## Premises and conventions

The first vertex correction has no unique value at vanishing momentum and frequency transfer. Its value depends on the ratio of the two, and this dependence is derived here under the following premises.

1. Temperature is zero. All frequencies are Matsubara frequencies multiplied by $\hbar$, hence energies.
2. The band is two-dimensional, with one orbital per cell of area $A$. Its zone is replaced by a disc of equal area, and it is half filled:
$$\varepsilon_{\mathbf k}=W\left(\frac{k^2}{k_F^2}-1\right),\qquad 0\le k\le\sqrt2\,k_F,\qquad k_F=\sqrt{\frac{2\pi}{A}} .$$
Energies run from $-W$ to $W$, with the Fermi level at zero. Since $d\varepsilon\propto k\,dk$, the density of states per spin and cell is the constant $N_0=1/(2W)$. "Flat" refers to this constant density of states. The Fermi velocity obeys $\hbar v_F=2W/k_F$.
3. Electrons couple to an Einstein mode of energy $\omega_0$ through a constant $g$. With $\lambda=2g^2N_0/\omega_0$, phonon exchange enters as
$$V(\omega)=\frac{2g^2\omega_0}{\omega^2+\omega_0^2}=\frac{\lambda}{N_0}\,\frac{\omega_0^2}{\omega^2+\omega_0^2}.$$
4. The propagator is $G(\mathbf p,i\omega)=1/(i\omega-\varepsilon_{\mathbf p})$, and the first-order self-energy is
$$\Sigma(i\omega_n)=\int\frac{d\omega}{2\pi}\,V(\omega_n-\omega)\,\frac1N\sum_{\mathbf p}G(\mathbf p,i\omega),$$
where $N$ is the number of cells.

A potential $U$ that transfers momentum $\mathbf q$ and frequency $\nu$ changes $G$ by $GUG$ to first order. The induced change of $\Sigma$, divided by $U$, is the vertex correction $P$, and the dressed vertex is $g(1+P)$. For an incoming electron at zero frequency,
$$P(\nu,\mathbf q)=\int\frac{d\omega}{2\pi}\,V(\omega)\,\frac1N\sum_{\mathbf p}\frac{1}{(i\omega-\varepsilon_{\mathbf p})(i\omega+i\nu-\varepsilon_{\mathbf p+\mathbf q})}. \tag{1}$$
Since $g$ is constant, $P$ does not depend on the external electron momentum.

## The frequency integral

Write $\Delta=\varepsilon_{\mathbf p+\mathbf q}-\varepsilon_{\mathbf p}$. The two denominators in (1) differ by $i\nu-\Delta$, so partial fractions give
$$\frac{1}{(i\omega-\varepsilon_{\mathbf p})(i\omega+i\nu-\varepsilon_{\mathbf p+\mathbf q})}=\frac{1}{i\nu-\Delta}\left[\frac1{i\omega-\varepsilon_{\mathbf p}}-\frac1{i\omega-(\varepsilon_{\mathbf p+\mathbf q}-i\nu)}\right].$$
Both terms require the function
$$H(z)=\int\frac{d\omega}{2\pi}\,\frac{\omega_0^2}{\omega^2+\omega_0^2}\,\frac1{i\omega-z}.$$
The pole of the last factor lies at $\omega=-iz$. For $\mathrm{Re}\,z>0$ it is in the lower half-plane. Closing the contour in the upper half-plane leaves the pole at $i\omega_0$. For $\mathrm{Re}\,z<0$ the contour is closed below, leaving the pole at $-i\omega_0$. Hence
$$H(z)=\begin{cases}-\dfrac{\omega_0}{2(\omega_0+z)}, & \mathrm{Re}\,z>0,\\[2mm] +\dfrac{\omega_0}{2(\omega_0-z)}, & \mathrm{Re}\,z<0.\end{cases} \tag{2}$$
In the disc, $(NN_0)^{-1}\sum_{\mathbf p}=\int_{-W}^{W}d\varepsilon\int_0^{2\pi}d\varphi/2\pi$, where $\varphi$ is the angle between $\mathbf p$ and $\mathbf q$. Therefore
$$P=\lambda\int_0^{2\pi}\frac{d\varphi}{2\pi}\int_{-W}^{W}d\varepsilon\;\frac{H(\varepsilon)-H(\varepsilon+\Delta-i\nu)}{i\nu-\Delta}. \tag{3}$$
The function $H$ is smooth on each side of the Fermi level and falls by 1 when $z$ passes through zero from left to right. The integral therefore separates into states that stay on one side and states that cross.

## States that stay on one side of the Fermi level

If $\varepsilon$ and $\varepsilon+\Delta$ have the same sign, the fraction in (3) is a difference quotient of a smooth function. It tends to
$$H'(\varepsilon)=\frac{\omega_0}{2(\omega_0+|\varepsilon|)^2}$$
as $\nu$ and $q$ vanish, whatever their ratio. In each half-plane $|H'|\le1/(2\omega_0)$, so the quotient is bounded, and the limit may be taken under the integral.

Near the rim of the disc, $\mathbf p+\mathbf q$ can leave the zone. Such a partner is assigned to a state within a distance $q$ of the rim, on the same side of the Fermi level. These states fill an area proportional to $q$ and have a bounded integrand, so their contribution vanishes with $q$. What remains is
$$\int_{-W}^{W}H'(\varepsilon)\,d\varepsilon=\int_0^W\frac{\omega_0\,d\varepsilon}{(\omega_0+\varepsilon)^2}=\frac{W}{W+\omega_0}. \tag{4}$$

## States that cross the Fermi level

The dispersion gives
$$\Delta=\hbar v_Fq\left(\frac{k}{k_F}\cos\varphi+\frac{q}{2k_F}\right),\qquad \left.\frac{\partial\Delta}{\partial\varepsilon}\right|_\varphi=\frac{q\cos\varphi}{k}.$$
At fixed $\varphi$ the crossing states form a shell bounded by $\varepsilon=0$ and $\varepsilon+\Delta=0$. Its width is $|\Delta|$ taken at the second boundary. By the derivative above, $\Delta$ varies across the shell by a relative amount of order $q/k_F$.

For $\Delta>0$ the numerator in (3) tends to $H(0^-)-H(0^+)=1$; for $\Delta<0$ it tends to $-1$. In both cases the numerator times the width is $\Delta$, and the shell contributes
$$\frac{\Delta}{i\nu-\Delta}=-\frac{\Delta^2}{\nu^2+\Delta^2}-\frac{i\nu\Delta}{\nu^2+\Delta^2}. \tag{5}$$
The modulus of this expression is at most 1. The relative corrections, of order $q/k_F$ and $(|\nu|+|\Delta|)/\omega_0$, therefore vanish uniformly in the ratio of $\nu$ to $q$.

The term $q/(2k_F)$ in $\Delta$ can also be dropped. With $x=\cos\varphi$ and $s=\nu/(\hbar v_Fq)$, (5) is the function $x/(is-x)$, evaluated at a slightly shifted $x$. As $x$ varies, this function moves along a circle of diameter 1, so its total variation is at most $\pi$ for every $s$. A small shift of $x$ then changes the angular average by an amount that vanishes with the shift, uniformly in $s$.

With $\Delta=\hbar v_Fq\cos\varphi$, the imaginary part of (5) cancels between $\varphi$ and $\varphi+\pi$. The real part averages to
$$-\int_0^{2\pi}\frac{d\varphi}{2\pi}\,\frac{(\hbar v_Fq)^2\cos^2\varphi}{\nu^2+(\hbar v_Fq)^2\cos^2\varphi}=-1+\frac{|\nu|}{\sqrt{\nu^2+(\hbar v_Fq)^2}}. \tag{6}$$

## Result and its two limits

Adding (4) and (6) gives, for $\nu$ and $q$ tending to zero at any ratio,
$$\boxed{P=\lambda\left[\frac{|\nu|}{\sqrt{\nu^2+(\hbar v_Fq)^2}}-\frac{\omega_0}{W+\omega_0}\right]} \tag{7}$$

In the static limit, $\nu\to0$ is taken before $q\to0$, and the first term vanishes. In the dynamic limit, $q\to0$ is taken first, and the first term is 1. Thus
$$P_s=-\frac{\lambda\omega_0}{W+\omega_0},\qquad P_d=+\frac{\lambda W}{W+\omega_0},\qquad P_d-P_s=\lambda. \tag{8}$$

## Check by the Ward identities

Both limits also follow from derivatives of $\Sigma$. At $q=0$ the partial fractions reduce to
$$G(\mathbf p,i\omega)\,G(\mathbf p,i\omega+i\nu)=\frac{G(\mathbf p,i\omega)-G(\mathbf p,i\omega+i\nu)}{i\nu},$$
so that $P_d=-\partial\Sigma/\partial(i\omega_n)$ at $\omega_n=0$. A static uniform potential shifts every band energy by $U$ at a fixed Fermi level, so that $P_s=\partial\Sigma/\partial U$ at $U=0$.

For the static identity, $\partial G/\partial U=G^2$ and
$$N_0\int_{-W}^{W}\frac{d\varepsilon}{(i\omega-\varepsilon)^2}=-\frac{2N_0W}{\omega^2+W^2},$$
which gives
$$P_s=-\frac{N_0}{\pi}\int d\omega\,V(\omega)\frac{W}{\omega^2+W^2}=-\frac{\lambda\omega_0}{W+\omega_0}.$$
The last step uses $\int d\omega\,[(\omega^2+a^2)(\omega^2+b^2)]^{-1}=\pi/[ab(a+b)]$ for positive $a$ and $b$.

For the dynamic identity, $N_0\int_{-W}^{W}d\varepsilon/(i\omega-\varepsilon)=-2iN_0\arctan(W/\omega)$. Integration by parts moves the derivative from $V$ to the arctangent:
$$P_d=\frac{N_0}{\pi}\int d\omega\,V(\omega)\,\frac{d}{d\omega}\arctan\frac W\omega .$$
The arctangent jumps by $\pi$ at $\omega=0$, and its derivative elsewhere is $-W/(\omega^2+W^2)$. The jump contributes $N_0V(0)=\lambda$, and the remainder is $P_s$. Hence $P_d=\lambda+P_s$, in agreement with (8).

## Consequences for Migdal's theorem and for pairing

Let $\omega_0/W\to0$ at fixed $\lambda$. Then $P_s\to0$, whereas $P_d\to\lambda$. More generally, for small transfers with $\hbar v_Fq\le|\nu|$, the limiting form (7) obeys
$$P\ge\lambda\left(\frac1{\sqrt2}-\frac{\omega_0}{W+\omega_0}\right),$$
whose right-hand side tends to $\lambda/\sqrt2$. In this region the vertex correction is not small in $\omega_0/W$, and Migdal's estimate does not hold.

The limiting form changes sign at
$$\hbar v_Fq^*=|\nu|\,\frac{\sqrt{W(W+2\omega_0)}}{\omega_0}. \tag{9}$$
It is positive for $q<q^*$ and negative for $q>q^*$. A small momentum alone therefore does not fix the sign; the ratio of momentum to frequency does.

In the pairing interaction, dressing both vertices multiplies one-phonon exchange by $(1+P)^2$, which is $1+2P$ to first order in $\lambda$. For small transfers and incoming electrons at zero frequency, this part of the attraction is enhanced for $q<q^*$ and reduced for $q>q^*$. Crossed two-phonon exchange is a separate diagram of the same order in $g$, so the sign of $P$ alone does not determine the change of the transition temperature.

## Numerical illustration: a model layer with the MgB$_2$ lattice constant

The half-filled disc band is placed on a hexagonal layer with the in-plane lattice constant of MgB$_2$, $a=$ 3.0834 Å at 300 K (compiled value, I. Loa 2002). The assumed model parameters are $W=$ 500 meV, $\omega_0=$ 70 meV and $\lambda=$ 0.7. The results belong to this model, not to the measured $\sigma$ band of MgB$_2$.

The cell area $A=\sqrt3a^2/2$ is 8.23 Å$^2$. It gives $k_F=$ 0.874 Å$^{-1}$ and $v_F=2W/(\hbar k_F)=$ 1.74 × 10⁵ m/s. The limits (8) are

| Quantity | Value |
|---|---|
| $P_s$ | −0.0860 |
| $P_d$ | 0.614 |
| $P_d-P_s$ | 0.700 |

For a transfer $\nu=$ 0.1 meV, (9) gives $\hbar v_Fq^*=$ 0.808 meV, which is below one fiftieth of $\omega_0$. The corresponding momentum is $q^*=$ 7.06 × 10⁻⁴ Å$^{-1}$, or 8.08 × 10⁻⁴ $k_F$. At the smaller momentum where $\hbar v_Fq=\nu$, (7) gives $P=$ 0.409.

The passage from the dynamic to the static limit in (7) is plotted against $\hbar v_Fq/|\nu|$, with $W=$ 500 meV, $\omega_0=$ 70 meV and $\lambda=$ 0.7 held fixed. The vertex correction falls steadily from $P_d$ to $P_s$ and changes sign at $q=q^*$, where the ratio is 8.08.

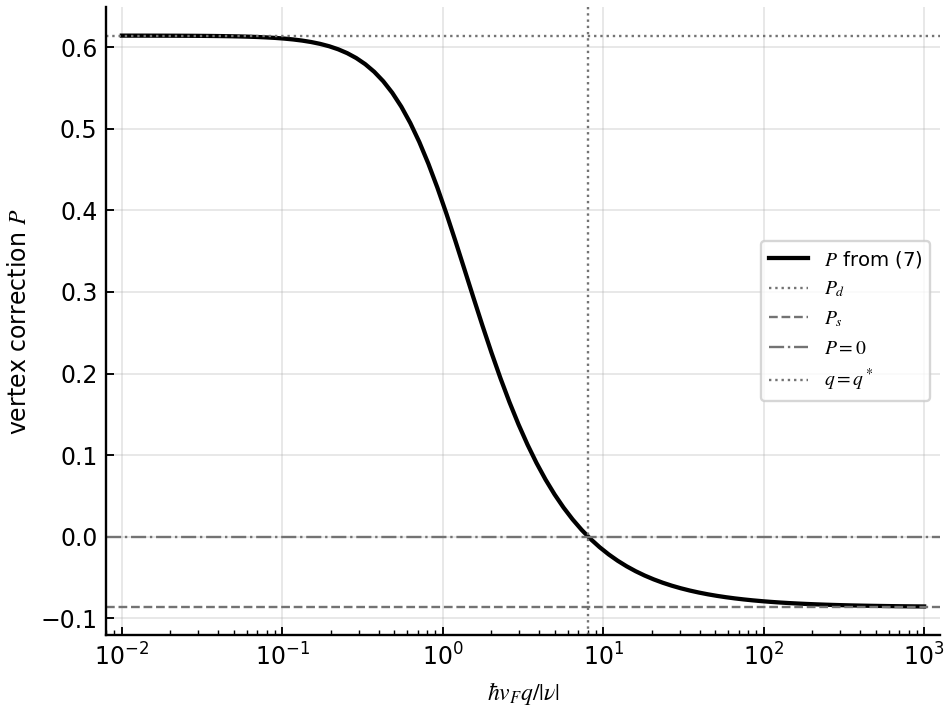

